\section{Worked problem: quasi-neutral expansion for a Gaussian phosphorus implant}

\subsection*{Problem}

Phosphorus in silicon has the donor density
\begin{equation}
N(x)=N_0\,e^{-x^2/2\sigma^2},
\label{eq:profile}
\end{equation}
where $x$ is measured from the peak. The data are as follows.
\begin{itemize}
\item Peak density $N_0=$ 10¹⁸ cm$^{-3}$, straggle $\sigma=$ 50 nm, temperature $T=$ 300 K.
\item Relative permittivity $\varepsilon_r=$ 11.7 (compiled value at 300 K, Ioffe Institute), with $\varepsilon=\varepsilon_r\varepsilon_0$.
\item Intrinsic density $n_i=$ 10¹⁰ cm$^{-3}$, an assumed parameter of the model.
\end{itemize}
The model is one-dimensional and in equilibrium. Silicon fills the whole line, every donor is ionised, carriers obey Boltzmann statistics, and $\varepsilon$ and $n_i$ are uniform. The elementary charge $q$ is positive. The potential $\phi$ is zero where $n=p=n_i$, and it tends to zero at both far ends, where the doping vanishes.

\begin{enumerate}
\item[(a)] Derive the quasi-neutral expansion of the potential and of the electron density $n$.
\item[(b)] Evaluate the electron density at $x=0$ and at $x=\sigma$, and the leading electric field at $x=\sigma$.
\item[(c)] Find the distance from the peak at which the second correction to $n$ reaches the fraction $r=$ 0.1 of the first.
\item[(d)] In a second model structure the donors at $x<0$ are replaced by acceptors of the same density. The net doping is then $C(x)=\mathrm{sgn}(x)N(x)$, with a step at $x=0$. Find the width of the layer at the step, treating the doping as $\pm N_0$ within it.
\item[(e)] Show that in this second structure the limits of small Debye length and of small $n_i/N_0$ do not commute.
\end{enumerate}

\subsection*{Solution}

\paragraph{Scaled equation.}
Let $C$ be the density of donors minus that of acceptors, and let $u=q\phi/k_BT$. Boltzmann statistics give $n=n_ie^u$ and $p=n_ie^{-u}$. Poisson's equation,
\begin{equation}
\frac{d^2\phi}{dx^2}=-\frac{q}{\varepsilon}\,(p-n+C),
\end{equation}
then becomes
\begin{equation}
\frac{\varepsilon k_BT}{q^2}\,\frac{d^2u}{dx^2}=2n_i\sinh u-C .
\label{eq:pb}
\end{equation}
Define the scaled position, the Debye length at the peak density and two dimensionless parameters by
\begin{equation}
\xi=\frac{x}{\sigma},\qquad
L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N_0}},\qquad
\lambda=\frac{L_D}{\sigma},\qquad
\delta=\frac{n_i}{N_0}.
\end{equation}
With $c=C/N_0$ and primes for derivatives with respect to $\xi$, equation (\ref{eq:pb}) reads
\begin{equation}
\lambda^2u''=2\delta\sinh u-c(\xi).
\label{eq:scaled}
\end{equation}

For the data, $k_BT/q=$ 0.0259 V and
\begin{equation}
\frac{\varepsilon k_BT}{q^2}=0.0167\ \mathrm{nm^{-1}},\qquad
L_D=4.09\ \mathrm{nm},\qquad
\lambda=0.0818.
\end{equation}
The other parameter is $\delta=$ 1.00 × 10⁻⁸.

\paragraph{(a) Outer expansion.}
Here $c=g(\xi)$ with $g=e^{-\xi^2/2}$. Insert $u=u_0+\lambda^2u_1+\dots$ into (\ref{eq:scaled}) at fixed $\delta$. The orders $\lambda^0$ and $\lambda^2$ give
\begin{equation}
u_0=\operatorname{asinh}\frac{c}{2\delta},\qquad
u_1=\frac{u_0''}{2\delta\cosh u_0}=\frac{u_0''}{\sqrt{c^2+4\delta^2}} .
\label{eq:outer}
\end{equation}

The error of $u_0$ can be bounded. Let $\eta=u-u_0$, and let $M$ be the largest value of $|u_0''|$, which is finite because $u_0$ is smooth and tends to zero with its derivatives at both ends. Subtraction gives
\begin{equation}
\lambda^2\eta''=2\delta(\sinh u-\sinh u_0)-\lambda^2u_0'' .
\label{eq:error}
\end{equation}
At a positive maximum of $\eta$ one has $\eta''\le0$. Since $\cosh\ge1$, also $\sinh u-\sinh u_0\ge\eta$ there, so $2\delta\eta\le\lambda^2M$. A negative minimum is treated in the same way with the signs reversed. As $\eta$ vanishes at both ends,
\begin{equation}
|u-u_0|\le\frac{\lambda^2M}{2\delta}.
\label{eq:bound}
\end{equation}
Hence $u=\operatorname{asinh}(C/2n_i)+O(\lambda^2)$ for this smooth profile at fixed $\delta$. The constant in the error term depends on $\delta$.

For the electron density, expand $n/N_0=\delta e^u$. The coefficient of $\lambda^2$ is
\begin{equation}
\delta e^{u_0}u_1=\frac{\delta e^{u_0}\,u_0''}{\sqrt{g^2+4\delta^2}}
\;\longrightarrow\;(\ln g)''\qquad(\delta\to0\ \text{at fixed }\xi),
\end{equation}
because $\delta e^{u_0}\to g$ and $u_0''\to(\ln g)''$. In dimensional form, for $N\gg n_i$,
\begin{equation}
n=N+\frac{\varepsilon k_BT}{q^2}\,\frac{d^2\ln N}{dx^2}+\dots
\label{eq:n1}
\end{equation}

The next term follows from the same order of limits: expand in $\lambda$ first, then let $\delta\to0$ in each coefficient. The hole density drops out, and with $\nu=n/N_0$ equation (\ref{eq:scaled}) becomes
\begin{equation}
\nu=g+\lambda^2(\ln\nu)'' .
\label{eq:nu}
\end{equation}
Iteration gives
\begin{equation}
\nu=g+\lambda^2(\ln g)''+\lambda^4\left[\frac{(\ln g)''}{g}\right]''+O(\lambda^6).
\end{equation}
For the Gaussian, $(\ln g)''=-1$ and $(1/g)''=(1+\xi^2)e^{\xi^2/2}$. Therefore
\begin{equation}
n=N-n_c-\lambda^4N_0(1+\xi^2)e^{\xi^2/2}+\dots,\qquad
n_c=\frac{\varepsilon k_BT}{q^2\sigma^2}=\lambda^2N_0 .
\label{eq:gauss}
\end{equation}
The first correction is a uniform deficit of electrons. It depends on the straggle and not on the peak density.

\paragraph{(b) Values for the implant.}
The deficit is $n_c=$ 6.69 × 10¹⁵ cm$^{-3}$, which is 0.669 per cent of the peak donor density. Equation (\ref{eq:gauss}) gives the following densities in cm$^{-3}$.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & $x=0$ & $x=\sigma$\\
\hline
$N$ & 1.000 × 10¹⁸ & 6.065 × 10¹⁷\\
first correction, subtracted & 6.69 × 10¹⁵ & 6.69 × 10¹⁵\\
second correction, subtracted & 4.47 × 10¹³ & 1.47 × 10¹⁴\\
$n$ & 9.933 × 10¹⁷ & 5.997 × 10¹⁷\\
\hline
\end{tabular}
\end{center}

For $N\gg n_i$ the leading potential is $u_0=\ln(N/n_i)$, so the leading field is
\begin{equation}
E=-\frac{d\phi}{dx}=-\frac{k_BT}{q}\,\frac{d\ln N}{dx}=\frac{k_BT}{q}\,\frac{x}{\sigma^2}.
\end{equation}
At $x=\sigma$ it is 5170 V/cm and points away from the peak. Its divergence satisfies
\begin{equation}
\varepsilon\frac{dE}{dx}=\frac{\varepsilon k_BT}{q\sigma^2}=qn_c,
\end{equation}
so the uniform electron deficit supplies the charge that Gauss's law requires for a field linear in $x$.

\paragraph{(c) Range of the expansion.}
By (\ref{eq:gauss}) the ratio of the second correction to the first is $\lambda^2(1+\xi^2)e^{\xi^2/2}$, which increases with $|\xi|$. Set it equal to $r$ and let $y=(1+\xi^2)/2$. Then
\begin{equation}
ye^y=\frac{r\sqrt e}{2\lambda^2},\qquad
|x|=\sigma\sqrt{2W\!\left(\frac{r\sqrt e}{2\lambda^2}\right)-1},
\label{eq:lambert}
\end{equation}
where $W$ is the principal branch of the Lambert function. The data give $|x|=$ 83.1 nm.

The two-term density $N-n_c$ falls to zero at
\begin{equation}
|x|=\sigma\sqrt{2\ln\frac{1}{\lambda^2}}=158\ \mathrm{nm}.
\end{equation}
Since $n=n_ie^u$ is positive everywhere, the two-term formula cannot hold at or beyond this distance, even though $N$ still equals $n_c\gg n_i$ there. The condition $N\gg n_i$ must therefore be joined by $N\gg n_c$.

The distance $|x|$ from the peak is varied in the figure, which shows the donor density $N$ and the magnitudes of the first two corrections to $n$ for $N_0=$ 10¹⁸ cm$^{-3}$, $\sigma=$ 50 nm and $T=$ 300 K. The second correction starts far below the uniform deficit $n_c$, reaches the fraction $r$ of it at 83.1 nm, and overtakes it before $N$ has fallen to $n_c$ at 158 nm.

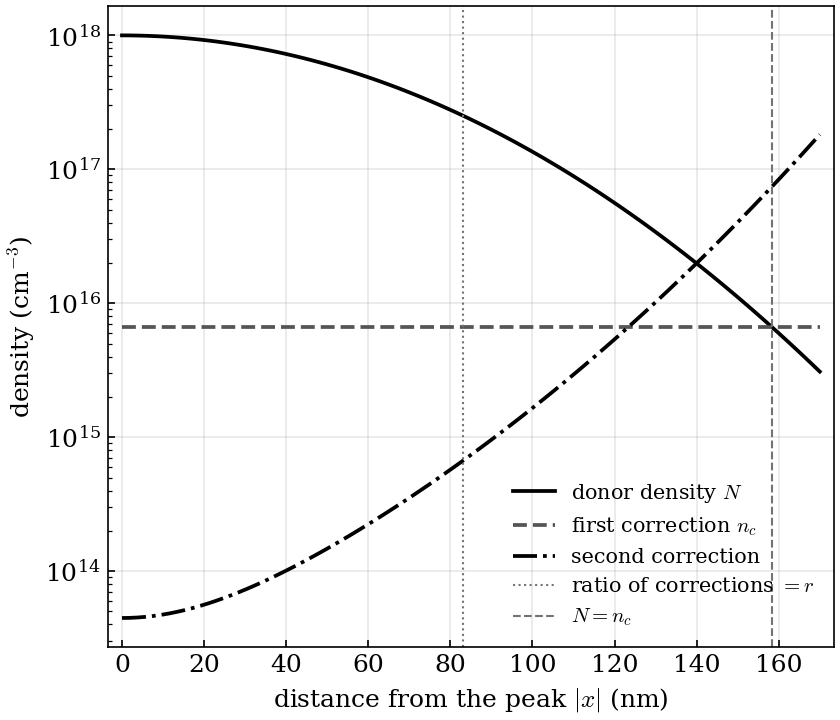

\paragraph{(d) Layer at a sign-changing step.}
Now $c=\mathrm{sgn}(\xi)\,g(\xi)$. The outer solution jumps at $x=0$ from $-u_p$ to $u_p$, where $u_p=\operatorname{asinh}(1/2\delta)$, whereas the potential is continuous. The solution of (\ref{eq:scaled}) is unique: the difference of two solutions can have neither a positive maximum nor a negative minimum, because $\sinh$ increases. Since $-u(-\xi)$ is also a solution, $u$ is odd and $u(0)=0$.

Within the layer, put $X=x/L_D$ and replace $g$ by 1. For $X>0$,
\begin{equation}
\frac{d^2u}{dX^2}=2\delta\sinh u-1,\qquad u(0)=0,\qquad u(\infty)=u_p .
\label{eq:layer}
\end{equation}
Multiply by $du/dX$ and integrate, with $du/dX=0$ at $u=u_p$:
\begin{equation}
\left(\frac{du}{dX}\right)^2=2\left[u_p-u+2\delta\cosh u-\sqrt{1+4\delta^2}\right].
\label{eq:first}
\end{equation}
Define the layer width $w$ on one side as the net charge per area on that side divided by $qN_0$. By (\ref{eq:layer}),
\begin{equation}
w=L_D\int_0^\infty(1-2\delta\sinh u)\,dX=L_D\left.\frac{du}{dX}\right|_{X=0}.
\end{equation}
Equation (\ref{eq:first}) at $u=0$ then gives
\begin{equation}
\frac{w}{\sigma}=\lambda\sqrt{2\left[u_p+2\delta-\sqrt{1+4\delta^2}\right]}
=\lambda\sqrt{2\left[\ln\frac{N_0}{n_i}-1\right]+O(\delta)} .
\label{eq:width}
\end{equation}
The scaled width is thus of order $\lambda\sqrt{\ln(N_0/n_i)}$ for small $\delta$.

In dimensional form, with the built-in potential $V_{bi}=2u_pk_BT/q$ of the flat model and small $\delta$,
\begin{equation}
w=\sqrt{\frac{2\varepsilon}{qN_0}\left(\frac{V_{bi}}{2}-\frac{k_BT}{q}\right)} .
\end{equation}
The data give
\begin{equation}
V_{bi}=0.952\ \mathrm{V},\qquad
w=24.1\ \mathrm{nm},\qquad
\frac{w}{\sigma}=0.483.
\end{equation}
The layer on one side is 5.90 Debye lengths wide. Over the distance $w$ the Gaussian falls by 11.0 per cent, which measures the departure from the constant doping used in (\ref{eq:layer}).

\paragraph{(e) Order of the limits.}
Keep the full profile $c=\mathrm{sgn}(\xi)\,g(\xi)$ and consider a fixed $\xi>0$.

\emph{First $\lambda\to0$, then $\delta\to0$.} Equation (\ref{eq:error}) holds for $\xi>0$, now with $\eta=-u_p$ at $\xi=0^+$. Let $M$ be the supremum of $|u_0''|$ on $\xi>0$, and take the comparison function
\begin{equation}
b(\xi)=\frac{\lambda^2M}{2\delta}+u_p\,e^{-\xi\sqrt{2\delta}/\lambda},\qquad
\lambda^2b''=2\delta b-\lambda^2M .
\end{equation}
If $b-\eta$ had a negative minimum, then $\eta>b>0$ there, and
\begin{equation}
\lambda^2(b-\eta)''\le2\delta b-\lambda^2M-2\delta\eta+\lambda^2u_0''<0,
\end{equation}
which contradicts a minimum. Hence $\eta\le b$, and the same argument for $-\eta$ gives $|\eta|\le b$. At fixed $\delta$ and $\xi>0$, $b\to0$ as $\lambda\to0$. Therefore
\begin{equation}
\lim_{\delta\to0}\,\lim_{\lambda\to0}\frac{n}{N_0}
=\lim_{\delta\to0}\frac{g+\sqrt{g^2+4\delta^2}}{2}=g(\xi).
\label{eq:lim1}
\end{equation}

\emph{First $\delta\to0$, at fixed $\lambda$.} For $\xi>0$ the potential is non-negative, because at a negative minimum the right side of (\ref{eq:scaled}) would be negative while $u''\ge0$. Let $v$ be the potential of the donors alone,
\begin{equation}
\lambda^2v''=-g,\qquad
v(\xi)=\frac{1}{\lambda^2}\int_0^\infty\min(\xi,s)\,g(s)\,ds
\le\frac{1}{\lambda^2}\int_0^\infty s\,e^{-s^2/2}\,ds=\frac{1}{\lambda^2}.
\end{equation}
Then $\lambda^2(v-u)''=-2\delta\sinh u\le0$, so $v-u$ is concave. It is zero at $\xi=0$ and bounded below. A concave function on a half-line that is bounded below cannot decrease, so $u\le v\le1/\lambda^2$. Consequently
\begin{equation}
0<\frac{n}{N_0}=\delta e^u\le\delta e^{1/\lambda^2}\longrightarrow0\qquad(\delta\to0).
\label{eq:lim2}
\end{equation}

The limit (\ref{eq:lim1}) is the quasi-neutral density. The limit (\ref{eq:lim2}) is a fully depleted implant, and it remains zero if $\lambda\to0$ is taken afterwards. The two limits do not commute.

The layer formula (\ref{eq:width}) shows the same conflict. At fixed $\lambda$ it grows without bound as $\delta\to0$, whereas the net charge on one side cannot exceed that of all its donors, which restricts the width to
\begin{equation}
w\le\sigma\int_0^\infty e^{-\xi^2/2}\,d\xi=\sigma\sqrt{\frac{\pi}{2}} .
\end{equation}
The replacement of $g$ by 1 in the layer requires $w/\sigma\to0$. When both parameters tend to zero together, this is the condition
\begin{equation}
\lambda^2\ln\frac{N_0}{n_i}\longrightarrow0 .
\end{equation}
For the data this product is 0.123. Moreover, $\ln(N_0/n_i)=$ 18.4 lies below $1/\lambda^2=$ 150, so the bound $u\le1/\lambda^2$ does not exclude the quasi-neutral potential at the peak density.

\subsection*{Results}

In the implant without a step, the electron density at the peak is 9.933 × 10¹⁷ cm$^{-3}$, and the leading deficit is 6.69 × 10¹⁵ cm$^{-3}$ at every position where the expansion holds. The second correction reaches the fraction 0.1 of the first at 83.1 nm from the peak. In the structure with a step, the flat-doping layer is 24.1 nm wide on each side for the assumed $n_i$.